ROUGHNESS SCATTERING LOSS OF A SLAB WAVEGUIDE
The Payne–Lacey formula and its upper bound, derived twice

1. CONVENTIONS AND RESULT

Slab: core |x| < d with index n1, cladding |x| > d with index n2 < n1. Both media are lossless and non-magnetic. Nothing depends on y. E points along y, parallel to the walls. Time factor exp(−iωt).

Symbols: k0 = ω/c, k2 = n2 k0, Δε = n1² − n2². The fundamental mode is φ(x) exp(iβz), with ∫φ² dx = 1.

Rough walls: x = d + h₁(z) and x = −d − h₂(z). Both h have zero mean and the same stationary autocorrelation R(u) = ⟨h(z)h(z+u)⟩, with R(0) = σ². The two walls are uncorrelated.

Roughness spectrum: S(q) = ∫ R(u) cos(qu) du over all u.
  exponential: R = σ² exp(−|u|/Lc), S = 2σ²Lc/(1 + q²Lc²)
  Gaussian: R = σ² exp(−u²/Lc²), S = √π σ²Lc exp(−q²Lc²/4)

α is the power attenuation coefficient for both walls together: P ∝ exp(−αz).

Result, with U, V, W from section 2 and x̂ = W Lc/d:

  α = σ² g(V) f(Lc) / (√2 β d⁴)   (1)
  g = U²V²/(1 + W)
  f = W/(√2 π σ² d) · ∫₀^π S(β − k2 cosθ) dθ   (2)

For exponential correlation:

  f = x̂ √(s + 1 − x̂²)/s,  s = √[(1 + x̂²)² + 4k2²Lc²]   (3)

Upper bound at any Lc:

  α ≤ K σ²/(β d⁴)   (4)
  K = g/2 (exponential),  K = g √(π/(2e)) (Gaussian)

Setting β = n1 k0 in the prefactors of (1) and (4) gives the Payne–Lacey form:

  α = σ² g f/(√2 k0 d⁴ n1) ≤ K σ²/(k0 d⁴ n1)   (5)

For V ≤ π/2 the constants can be taken at V = π/2: K = 0.476 (exponential) and K = 0.723 (Gaussian).

2. THE MODE, USED BY BOTH ROUTES

Define U = d√(n1²k0² − β²), W = d√(β² − k2²), V = k0 d√Δε. Then U² + W² = V².

The even mode is A cos(Ux/d) inside and A cosU · exp[−W(|x|/d − 1)] outside. Continuity of φ′ at the wall gives W = U tanU, hence cos²U = U²/V².

Normalisation:
  1 = A²d [1 + sinU cosU/U + cos²U/W] = A²d (1 + 1/W)

Field at either wall:
  φ²(d) = U²W/[V²d(1 + W)]   (6)

Since k0⁴Δε² = V⁴/d⁴,
  k0⁴Δε² φ²(d) = gW/d⁵   (7)

Growth of g: put V = U/cosU and W = U tanU. Then
  d(ln g)/dU = 4/U + tanU − U/(1 + U tanU).
For 0 < U < π/2 the last term is smaller than U, and U < 4/U, so the derivative is positive. V also rises with U. Hence g rises with V, and its value at V = π/2 bounds g for all smaller V.

Meaning of V = π/2: an odd mode needs −U cotU = W ≥ 0, so U ≥ π/2 and V ≥ π/2. Below that value the slab guides the fundamental mode alone in this polarisation.

3. ROUTE A: RADIATING VOLUME CURRENT AND FAR-FIELD POWER

Step A1, source. A wall displaced outward by h replaces cladding by core in a thin strip. E is continuous across the wall, so to first order in h the strip at x = d carries the current density
  J = −iωε0 Δε h₁(z) δ(x − d) φ(d) exp(iβz).
The other wall carries the same expression with h₂ and δ(x + d).

Step A2, radiated field. Let the currents radiate into a homogeneous medium of index n2:
  (∇² + k2²)E_s = −iωμ0 J = −k0²Δε h₁ δ(x − d) φ(d) exp(iβz) + (second wall).
Here "second wall" stands for the like term at x = −d.

The outgoing Green function, with (∇² + k2²)G = −δ, is G = (i/4)H₀⁽¹⁾(k2ρ). Far away |G|² = 1/(8πk2ρ).

Step A3, angular pattern. Let θ be the angle from +z. A source at z′ adds the phase (β − k2 cosθ)z′. For wall length L and integrable R, as L → ∞,
  ⟨|∫ h exp[i(β − k2 cosθ)z′] dz′|²⟩ / L → S(β − k2 cosθ).
Cross terms between the walls average to zero, so their intensities add:
  ⟨|E_s|²⟩/L = 2k0⁴Δε²φ²(d) S(β − k2 cosθ)/(8πk2ρ).

Step A4, power balance. The far-field intensity is k2|E_s|²/(2ωμ0). Integrating over the full circle, with the halves 0…π and π…2π equal, gives the power lost per unit length (and per unit y):
  P_rad/L = k0⁴Δε²φ²(d)/(4πωμ0) · ∫₀^π S(β − k2 cosθ) dθ.
The guided power is P = β/(2ωμ0). Their ratio is
  α = k0⁴Δε²φ²(d)/(2πβ) · ∫₀^π S(β − k2 cosθ) dθ.   (8)
With (7) this is (1) with (2).

The argument of S runs from β − n2k0 to β + n2k0. Roughness components outside this window do not contribute.

Step A5, exponential case. Let y = Lc(β − k2 cosθ). Use 1/(1 + y²) = Im[1/(y − i)] and
  ∫₀^π dθ/(a − b cosθ) = π/√(a² − b²),
continued to a = Lcβ − i, b = Lck2. Here a² − b² = x̂² − 1 − 2iLcβ, whose modulus is s. The root has positive real and negative imaginary part. Taking the imaginary part of its inverse,
  ∫₀^π dθ/(1 + y²) = (π/√2) √(s + 1 − x̂²)/s.
Multiplying by 2σ²Lc and inserting in (2) gives (3).

Step A6, peak. In the window q ≥ β − k2 > 0. Both spectra therefore tend to zero uniformly there as Lc → 0 and as Lc → ∞. In between α is positive and continuous, so it has its maximum at a finite Lc.

Step A7, bound. Let M be the maximum of q S(q) over q > 0. Then S(q) ≤ M/q, and
  ∫₀^π S dθ ≤ M ∫₀^π dθ/(β − k2 cosθ) = πM/√(β² − k2²) = πMd/W.
With (7) and (8):
  α ≤ gM/(2βd⁴).

Exponential: qS = 2σ² t/(1 + t²) with t = qLc. The maximum is at t = 1, so M = σ².
Gaussian: qS = √π σ² t exp(−t²/4). The maximum is at t = √2, so M = √(2π/e) σ².
These two values give (4). Lc has dropped out.

Sharpness: in the formal limit k2 → 0 at fixed V, the window closes on q = β = W/d. Equality is then approached at x̂ = 1 (exponential) or x̂ = √2 (Gaussian). No smaller K serves all n2 at that V.

4. ROUTE B: DECAY OF THE MEAN FIELD

No radiated power is computed here. The loss is read from the complex propagation constant of the ensemble-averaged field.

Step B1, averaged equation. To first order in the wall displacement,
  (∇² + k0²n²)E = −k0²Δε Σⱼ hⱼ(z) δ(x − xⱼ) E,  x₁ = d, x₂ = −d.
Averaging leaves ⟨hⱼE⟩ on the right. Write E = ⟨E⟩ + E_s and take E_s to first order in h:
  E_s(xⱼ, z) = k0²Δε Σₗ ∫ G hₗ(z′) ⟨E⟩(xₗ, z′) dz′.
The Green function is again that of a homogeneous medium of index n2. Since ⟨hⱼ⟩ = 0 and the walls are uncorrelated,
  ⟨hⱼE⟩ = k0²Δε ∫ G(|z − z′|) R(z − z′) ⟨E⟩(xⱼ, z′) dz′.

Step B2, projection. Multiply the averaged equation by φ(x) and integrate over x, with a(z) = ∫φ⟨E⟩dx. To second order in h, ⟨E⟩ on the right may be replaced by φa:
  a″ + β²a = −2k0⁴Δε²φ²(d) ∫ G(|z − z′|) R(z − z′) a(z′) dz′.
The factor 2 counts the walls. Insert a = exp(iβ̃z), and β for β̃ under the integral:
  β̃² − β² = 2k0⁴Δε²φ²(d) ∫ G(|u|) R(u) exp(−iβu) du.

Step B3, imaginary part. G and R are even in u, so exp(−iβu) reduces to cos(βu). From G = (i/4)H₀⁽¹⁾(k2|u|), Im G = J₀(k2u)/4. To the same order the imaginary part of the left side is 2β Im β̃ = βα, because |a|² ∝ exp(−2 Im β̃ z). Thus
  α = k0⁴Δε²φ²(d) Q/(2β),  Q = ∫ R(u) J₀(k2u) cos(βu) du.   (9)
Put κ = W/d = √(β² − k2²). With (7),
  α = gκQ/(2βd⁴).   (10)

Step B4, spectral window. The Fourier transform of J₀(k2u) is 2/√(k2² − p²) for |p| < k2 and zero for |p| > k2. Expressing R through S in (9) gives
  Q = (1/π) ∫ S(q) dq/√[k2² − (q − β)²],  q from β − k2 to β + k2.   (11)
The substitution q = β − k2 cosθ turns (10) with (11) into (1) with (2).

Step B5, exponential case. The Laplace transform of J₀ gives
  Q = 2σ² Re(1/√Z),  Z = (1/Lc − iβ)² + k2².
Write √Z = a − ib, with a and b now real and positive. Then
  a² − b² = 1/Lc² − κ²,  ab = β/Lc,  Q = 2σ² a/(a² + b²).   (12)
Since |Z| = a² + b² = s/Lc² and Re Z = (1 − x̂²)/Lc², a = √[(s + 1 − x̂²)/2]/Lc. Inserting this in (12) and (10) gives (1) with (3).

Step B6, bound for exponential correlation. From (12),
  (κ² − b²)(κ² + a²) = κ⁴ + κ²(a² − b²) − a²b² = (κ² − β²)/Lc² = −k2²/Lc² ≤ 0.
Hence κ ≤ b, and
  κQ = 2σ² κa/(a² + b²) ≤ 2σ² ab/(a² + b²) ≤ σ².
Equation (10) then gives α ≤ gσ²/(2βd⁴).

Step B7, bound for Gaussian correlation. In (11) use qS(q) ≤ √(2π/e) σ². The remaining integral, with v = 1/q, is
  ∫ dv/√(−κ²v² + 2βv − 1) = π/κ
between the roots of the radicand, since (1/κ) arcsin[(κ²v − β)/k2] is an antiderivative. So κQ ≤ √(2π/e) σ², and (10) gives K = g√(π/(2e)).

Step B8, peak. Exponential case: as Lc → 0, (12) makes a → ∞ and Q ≤ 2σ²/a → 0. As Lc → ∞, b ≥ κ gives a ≤ β/(κLc) → 0 and Q ≤ 2σ²a/κ² → 0. Gaussian case: S in (11) vanishes in both limits. Q is positive and continuous in between, so the peak lies at finite Lc.

5. NUMBERS FOR A 500 NM SOI WIRE

Model: the silicon-on-insulator wire is replaced by a slab of full width 500 nm at a vacuum wavelength of 1550 nm. E is parallel to the side walls. The core index 2.8, which stands for the film and its vertical confinement, and the cladding index 1.45 are assumed. Roughness: σ = 2 nm, Lc = 50 nm.

Mode: V = 2.43, U = 1.10, W = 2.16, β/k0 = 2.58, g = 2.26.

Since V > π/2, the constants for V = π/2 do not cover this slab. K must be taken at its own V: 1.13 (exponential) and 1.71 (Gaussian).

Window: the contributing roughness periods 2π/q run from 385 nm to 1370 nm.

Exponential correlation: x̂ = 0.433, f = 0.478, and from (1)
  α = 0.745 cm⁻¹, or 3.24 dB/cm.
The bound (4) is 4.79 dB/cm.

The constant for V = π/2 would give 2.02 dB/cm, below the loss itself. The condition V ≤ π/2 therefore cannot be dropped from that constant.

Gaussian correlation, same σ and Lc: (10) gives 3.40 dB/cm.

Peak: for exponential correlation and 1/5 ≤ x̂ ≤ 5, the largest loss is at Lc = 131 nm and amounts to 4.38 dB/cm.

The plot below shows the loss against Lc for both correlations, with the bounds (4) as horizontal lines. The full width of 500 nm, the wavelength of 1550 nm, the indices 2.8 and 1.45, and σ = 2 nm are held fixed. Each curve peaks at a finite Lc and stays below its own bound.

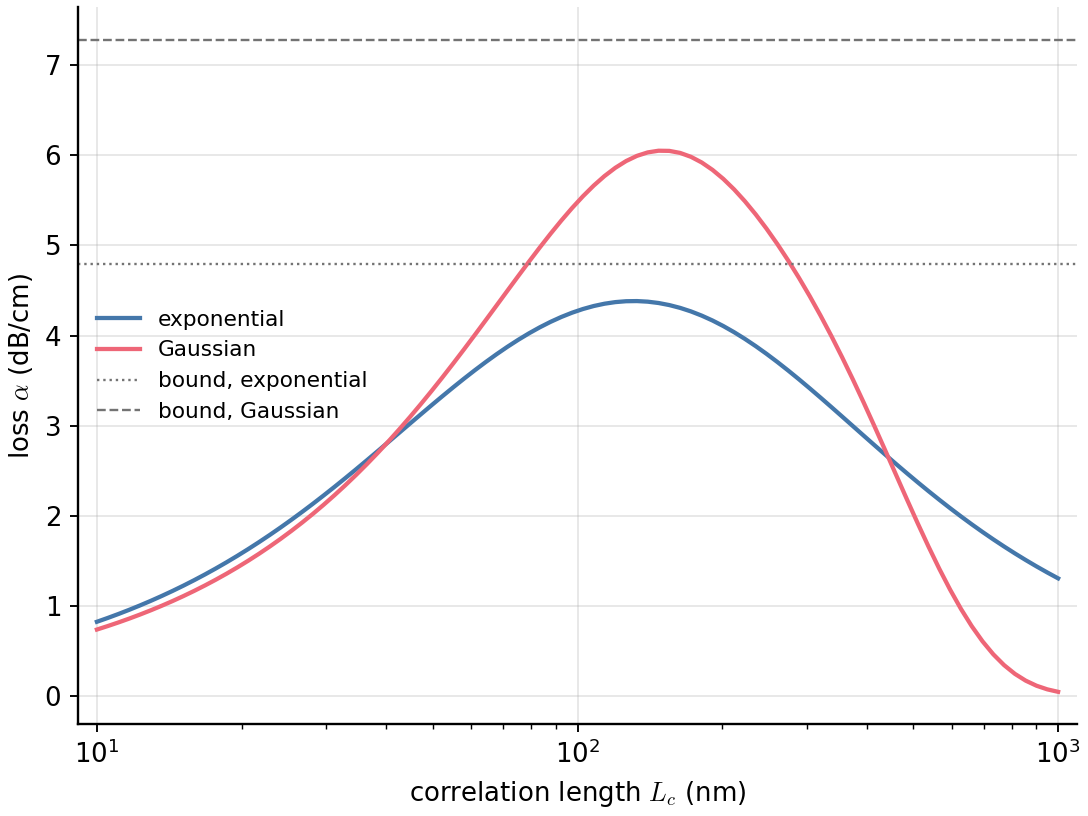

Prefactor: the form (5) with n1 multiplies α by β/(n1k0) = 0.922 and gives 2.98 dB/cm.

6. WHAT EACH ROUTE ASSUMES

Both routes
- A slab uniform along y, E parallel to the walls, lossless media.
- Wall displacement small enough for first order in h at the source.
- Zero-mean, stationary roughness with equal statistics on both walls and no correlation between them.
- Scattered waves that propagate as if the cladding index filled all space. Refraction and reflection of these waves by the core are left out. So is transfer into other guided modes, which a homogeneous medium does not have.

Route A
- A section much longer than the correlation length, yet short enough that the guided amplitude is constant along it.
- Loss identified with the outward far-field power, divided by the guided power.

Route B
- An ensemble average closed at second order in h.
- Decay slow enough that β may stand for β̃ over the range of R.
- Loss identified with the decay of |a|², the square of the mean amplitude. Equality of (8) and (9) shows that, to this order, this decay equals the radiated power of route A.

The form with n1
- The further premise β = n1k0 in the prefactor. Because β < n1k0 for a guided mode, this form lies below (1).